# Gate tuning of a graphene drum: capacitive softening against tension hardening

Dear colleague,

When you put a voltage $V$ between your drum and its gate, two things happen to the fundamental frequency. The electrostatic force grows as the membrane approaches the gate, which acts as a negative spring. The static pull also stretches the membrane, which stiffens it. For a drum with built-in tension the first effect starts at order $V^2$ and the second at order $V^4$:

$$\omega^2=\frac1s\left[\frac{j^2T}{a^2}-\frac{\varepsilon_0V^2}{d^3}\right]+O(V^4).$$

Here $a$ is the radius, $T>0$ the built-in tension (force per length), $s$ the mass per area, $d$ the gap at $V=0$, and $j=$ 2.405 the first zero of the Bessel function $J_0$. Below I derive this law and the complete $V^4$ term, so that you can see where the two tendencies balance.

## 1. Premises

1. The membrane is clamped at $r=a$, has no bending stiffness, and is elastically isotropic in its plane. Its two-dimensional Young modulus is $Y$ (force per length) and its Poisson ratio is $\nu$, with $-1<\nu<1$.
2. The deflection $w(r,t)$ is counted positive towards the gate. Slopes are small, and the strain is kept to second order in $w'$. A prime denotes a radial derivative.
3. In-plane inertia is set to zero, so the in-plane forces balance at every instant. There is no damping.
4. Membrane and gate are ideal conductors in vacuum, and the gate lies under the whole drum. The field at each point is that of a parallel-plate capacitor with the local gap $d-w$. The source holds $V$ constant during the vibration, and $V$ is the full electrostatic potential difference.
5. The static shape is the one that becomes flat as $V\to0$, and the vibration about it is infinitesimal.

## 2. Electrostatic force and transverse motion

The capacitance per area is $\varepsilon_0/(d-w)$. At fixed voltage the force towards the gate is the derivative of $CV^2/2$ with respect to $w$, so the pressure is

$$p(w)=\frac{\varepsilon_0V^2}{2(d-w)^2},\qquad \frac{dp}{dw}=\frac{\varepsilon_0V^2}{(d-w)^3}.$$

The derivative is positive: a displacement towards the gate increases the pull towards the gate. This is the negative spring.

Let $T+N(r,t)$ be the radial tension, where $N$ is the part due to stretching. Across a circle of radius $r$ the transverse component of the membrane force is $2\pi r(T+N)w'$. Newton's law for a thin ring then gives

$$s\,\ddot w=\frac1r\big[r(T+N)w'\big]'+\frac{\varepsilon_0V^2}{2(d-w)^2}.\tag{1}$$

## 3. How deflection creates tension

Let $u$ be the radial in-plane displacement. The radial and hoop strains added to the built-in state are

$$e_r=u'+\tfrac12w'^2,\qquad e_\theta=\frac ur .$$

Eliminating $u=re_\theta$ gives the compatibility condition $e_r-(re_\theta)'=\tfrac12w'^2$. In-plane balance gives the added hoop tension $N_\theta=(rN)'$, and Hooke's law reads

$$Ye_r=N-\nu N_\theta,\qquad Ye_\theta=N_\theta-\nu N .$$

Insert $N_\theta=N+rN'$:

$$Ye_r=(1-\nu)N-\nu rN',\qquad Ye_\theta=(1-\nu)N+rN'.$$

The compatibility condition becomes $-r^2N''-3rN'=\tfrac12Yw'^2$. Multiplication by $-r$ turns its left side into a total derivative:

$$(r^3N')'=-\tfrac12\,Y\,r\,w'^2.\tag{2}$$

The clamp imposes $u(a)=0$, hence $e_\theta(a)=0$, or

$$aN'(a)+(1-\nu)N(a)=0.\tag{3}$$

At the centre $N$ is regular. Equations (2) and (3) are linear in $N$ with a source quadratic in $w'$. Reversing the sign of $w$ therefore leaves $N$ unchanged, and a static deflection proportional to $V^2$ produces a tension proportional to $V^4$. That is why the hardening starts one order later in $V^2$ than the softening.

## 4. Scaled equations

To first order in $V^2$ the static deflection satisfies $T(rw')'/r=-\varepsilon_0V^2/(2d^2)$. Its central value is

$$b=\frac{\varepsilon_0V^2a^2}{8d^2T}.$$

I use $b$ as the unit of static deflection, also beyond first order. Define

$$x=\frac ra,\qquad \lambda=\frac{\varepsilon_0V^2a^2}{d^3T},\qquad \kappa=\frac{Y}{a^2T}\left(\frac d8\right)^2,\qquad \mu=\kappa\lambda^2 .$$

Then $b/d=\lambda/8$ and $Yb^2/(a^2T)=\mu$. The parameter $\lambda$ measures the electrostatic spring, and $\mu$ measures the stretching.

Write the static deflection as $b\,\psi(x)$ and its tension as $(Yb^2/a^2)\hat N(x)$. From here on primes denote derivatives with respect to $x$. Equations (1) to (3) give

$$\frac1x\big[x(1+\mu\hat N)\psi'\big]'=-\frac{4}{(1-\lambda\psi/8)^2},\tag{4}$$

$$(x^3\hat N')'=-\tfrac12x\psi'^2,\qquad \hat N'(1)+(1-\nu)\hat N(1)=0.\tag{5}$$

Now add a small vibration $h\,\varphi(x)\cos\omega t$. It changes $\tfrac12w'^2$ by the product of the static slope and the vibrational slope. The tension therefore oscillates at first order in $h$, with amplitude $(Ybh/a^2)\,\hat n(x)$, where

$$(x^3\hat n')'=-x\psi'\varphi',\qquad \hat n'(1)+(1-\nu)\hat n(1)=0.\tag{6}$$

Linearising (1) and writing $\Omega=sa^2\omega^2/T$, we obtain

$$-\frac1x\Big[x\big((1+\mu\hat N)\varphi'+\mu\,\hat n\,\psi'\big)\Big]'-\frac{\lambda\,\varphi}{(1-\lambda\psi/8)^3}=\Omega\,\varphi,\qquad\varphi(1)=0.\tag{7}$$

Stretching enters twice. The static tension $\hat N$ stiffens the sheet, and the oscillating tension $\hat n$ acts on the static slope.

At $\lambda=\mu=0$ equation (7) is the ordinary drum problem. Its lowest mode is $\varphi_0=J_0(jx)$ with $\Omega=j^2$, and this eigenvalue is simple. The linear operator in (4) is then the Laplacian with a clamped edge, which is invertible. The implicit function theorem and perturbation theory for a simple eigenvalue therefore make $\psi$, $\varphi$ and $\Omega$ smooth functions of $\lambda$ and $\mu$ near zero. By continuity the mode remains the fundamental there.

## 5. The law to order $V^2$

Multiply (7) by $x\varphi_0$ and integrate from 0 to 1. Both $\varphi$ and $\varphi_0$ vanish at $x=1$, so two integrations by parts give

$$-\int_0^1\varphi_0(x\varphi')'dx=-\int_0^1\varphi(x\varphi_0')'dx=j^2\int_0^1x\varphi_0\varphi\,dx .$$

One integration by parts in the stretching terms leads to

$$(\Omega-j^2)\int_0^1x\varphi_0\varphi\,dx=\mu\int_0^1x(\hat N\varphi'+\hat n\psi')\varphi_0'\,dx-\lambda\int_0^1\frac{x\varphi_0\varphi}{(1-\lambda\psi/8)^3}\,dx.\tag{8}$$

Since $\mu$ is proportional to $V^4$, the first term on the right does not contribute at order $V^2$. In the second, the denominator is $1+O(\lambda)$. The same overlap integral then stands on both sides and cancels:

$$\Omega=j^2-\lambda+O(V^4).$$

Multiply by $T/(sa^2)$ and use $T\lambda/a^2=\varepsilon_0V^2/d^3$. This is the law at the head of the letter. Its softening term contains no mode-shape factor because, at this order, the negative spring is the same at every point of the drum.

## 6. The two contributions at order $V^4$

Expand the last denominator in (8) one step further, $(1-\lambda\psi/8)^{-3}=1+\frac{3}{8}\lambda\psi+O(\lambda^2)$. Everything else may now be evaluated with the shapes at $\lambda=\mu=0$:

$$\Omega=j^2-\lambda-\frac{3}{8}\lambda^2\langle\psi\rangle+K\mu+O(\lambda^3,\lambda\mu,\mu^2),\tag{9}$$

$$\langle\psi\rangle=\frac{\int_0^1x\psi\varphi_0^2dx}{\int_0^1x\varphi_0^2dx},\qquad K=\frac{\int_0^1x(\hat N\varphi_0'^2+\hat n\psi'\varphi_0')dx}{\int_0^1x\varphi_0^2dx}.$$

**Static shape and tension.** Equation (4) reduces to $(x\psi')'/x=-4$, so $\psi=1-x^2$ and $\psi'=-2x$. Equation (5) becomes $(x^3\hat N')'=-2x^3$. One integration gives $\hat N'=-x/2$, and the edge condition fixes the constant:

$$\hat N=\frac14\left[\frac{3-\nu}{1-\nu}-x^2\right].$$

**Oscillating tension.** With $\varphi_0'=-jJ_1(jx)$, equation (6) reads $(x^3\hat n')'=-2jx^2J_1(jx)$. The identity $(z^2J_2)'=z^2J_1$ gives $\hat n'=-2J_2(jx)/x$. The identity $(J_1/z)'=-J_2/z$ then gives

$$\hat n=\frac{2J_1(jx)}{jx}+C .$$

Write $J_1$ without argument for $J_1(j)$. Because $J_0(j)=0$, the recurrence relation gives $J_2(j)=2J_1/j$. The edge condition yields

$$C=\frac{2J_1}{j}\,\frac{1+\nu}{1-\nu}.$$

**Bessel integrals.** From $J_0'=-J_1$ and $J_1'=J_0-J_1/z$, differentiation confirms the antiderivatives

$$\int zJ_0^2dz=\tfrac12z^2(J_0^2+J_1^2),\qquad \int zJ_1^2dz=\tfrac12z^2(J_0^2+J_1^2)-zJ_0J_1,$$

$$\int z^3J_0^2dz=\tfrac16z^4(J_0^2+J_1^2)+\tfrac13z^3J_0J_1-\tfrac13z^2J_1^2,$$

$$\int z^3J_1^2dz=\tfrac16z^4(J_0^2+J_1^2)-\tfrac23z^3J_0J_1+\tfrac23z^2J_1^2 .$$

Put $z=jx$ and use $J_0(j)=0$ at the upper limit:

$$\int_0^1x\varphi_0^2dx=\frac{J_1^2}2,\qquad \int_0^1x^3\varphi_0^2dx=J_1^2\left(\frac16-\frac1{3j^2}\right),$$

$$\int_0^1x\varphi_0'^2dx=\frac{j^2J_1^2}2,\qquad \int_0^1x^3\varphi_0'^2dx=J_1^2\left(\frac{j^2}6+\frac23\right).$$

**Closing gap.** The first two integrals give

$$\langle\psi\rangle=1-\left(\frac13-\frac2{3j^2}\right)=\frac23\left(1+\frac1{j^2}\right).$$

**Static tension.** Its part of $K$ is

$$K_1=\frac14\left[\frac{3-\nu}{1-\nu}j^2-\frac{j^2}3-\frac43\right]=\frac{(4-\nu)j^2}{6(1-\nu)}-\frac13 .$$

**Oscillating tension.** Since $\psi'\varphi_0'=2jxJ_1(jx)$, its numerator is

$$4\int_0^1xJ_1(jx)^2dx+2Cj\int_0^1x^2J_1(jx)dx=2J_1^2+2CJ_2(j).$$

Division by $J_1^2/2$ gives

$$K_2=4+\left(\frac4j\right)^2\frac{1+\nu}{1-\nu}.$$

The sum is

$$K=\frac{(4-\nu)j^2}{6(1-\nu)}+3+\frac23+\left(\frac4j\right)^2\frac{1+\nu}{1-\nu}.$$

Each term is positive for $-1<\nu<1$, so stretching hardens the mode.

## 7. The result in laboratory variables

Insert $\langle\psi\rangle$ and $\mu=\kappa\lambda^2$ into (9) and restore the units:

$$s\omega^2=\frac{j^2T}{a^2}-\frac{\varepsilon_0V^2}{d^3}+\varepsilon_0^2V^4\left[\frac{KY}{(8d^2T)^2}-\frac{a^2}{4d^6T}\left(1+\frac1{j^2}\right)\right]+O(V^6).$$

The first term in the bracket is tension hardening. The second is further softening, because the static deflection narrows the gap. The net $V^4$ coefficient is positive when

$$T<T_c=\frac{KY}{1+1/j^2}\left(\frac d{4a}\right)^2 .$$

So stretching begins to harden the drum at order $V^4$, but the total $V^4$ term is a hardening term only below $T_c$.

The turning point of the tuning curve follows from (9) when $\kappa$ is large. Set $\lambda=\ell/\kappa$ with $\ell$ fixed. Then $\lambda$ and $\mu=\ell^2/\kappa$ are both of order $1/\kappa$, while all other terms are of order $1/\kappa^2$:

$$\kappa(\Omega-j^2)=-\ell+K\ell^2+O(1/\kappa).$$

The minimum lies at $K\ell=\frac{1}{2}$ to leading order. In terms of voltage,

$$V_m=4\sqrt2\sqrt{\frac{d}{\varepsilon_0KY}}\,T .$$

The radius has cancelled. At this order $V_m$ is proportional to the built-in tension, so a tighter drum softens over a wider voltage range.

## 8. Your drum in numbers

Take a monolayer drum of radius 1.5 µm over a gap of 300 nm, with 1 V on the gate. The membrane parameters are assumed values for a model drum: $T=$ 0.1 N/m, $s=$ 7.5 × 10⁻⁷ kg/m$^2$, $Y=$ 350 N/m and $\nu=$ 0.15.

| Quantity | Value |
|---|---|
| Frequency at zero voltage, $f_0=(j/2\pi a)\sqrt{T/s}$ | 93.2 MHz |
| Central deflection $b$ | 0.277 nm |
| Electrostatic parameter $\lambda$ | 0.00738 |
| Stretching parameter $\mu$ | 1.19 × 10⁻⁴ |
| Ratio $\kappa$ | 2.19 |
| Coefficient $K$ | 11.8 |
| Tension limit $T_c$ | 8.78 N/m |

To turn the law of section 7 into a frequency shift, write the bracketed corrections as $\Omega=j^2-\lambda+A\lambda^2$, with $A=K\kappa-\tfrac14(1+1/j^2)$. Expanding the square root gives

$$\frac{f-f_0}{f_0}=-\frac{\lambda}{2j^2}+\lambda^2\left(\frac{A}{2j^2}-\frac1{8j^4}\right)+O(V^6).$$

The $V^2$ term lowers the frequency by 59.4 kHz. The $V^4$ term raises it by 11.1 kHz, leaving a net reduction of 48.3 kHz. The assumed tension lies below $T_c$, in agreement with the positive sign of the $V^4$ shift.

The leading large-$\kappa$ formula for $V_m$, evaluated for these parameters, puts the minimum of the tuning curve at 1.62 V. The chosen gate voltage is below this value, so the model drum is on the softening side of its tuning curve.

The frequency shift $f-f_0$ is plotted against the gate voltage, through order $V^4$ and with the $V^2$ term alone, for fixed $a=$ 1.5 µm, $d=$ 300 nm, $T=$ 0.1 N/m, $s=$ 7.5 × 10⁻⁷ kg/m$^2$, $Y=$ 350 N/m and $\nu=$ 0.15. The two curves start out together, but the $V^2$ term alone keeps falling, while the curve with the $V^4$ term passes through a minimum close to the marked $V_m$ and then rises.

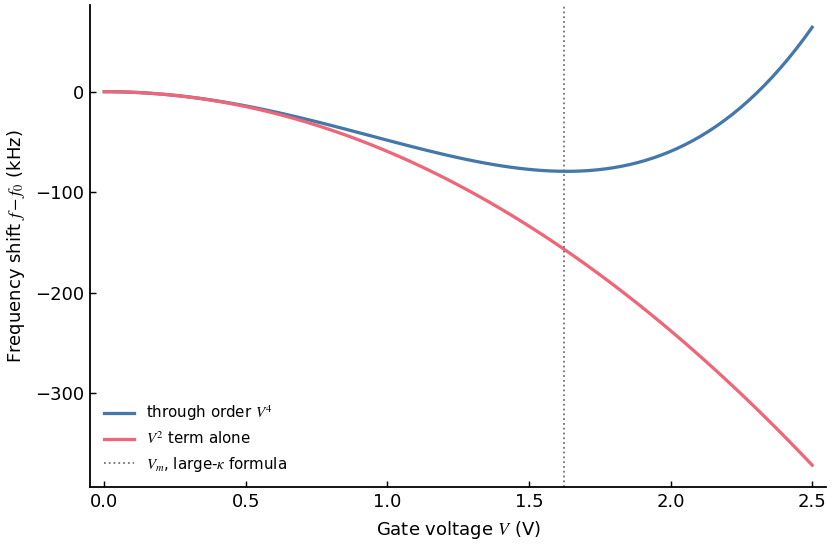

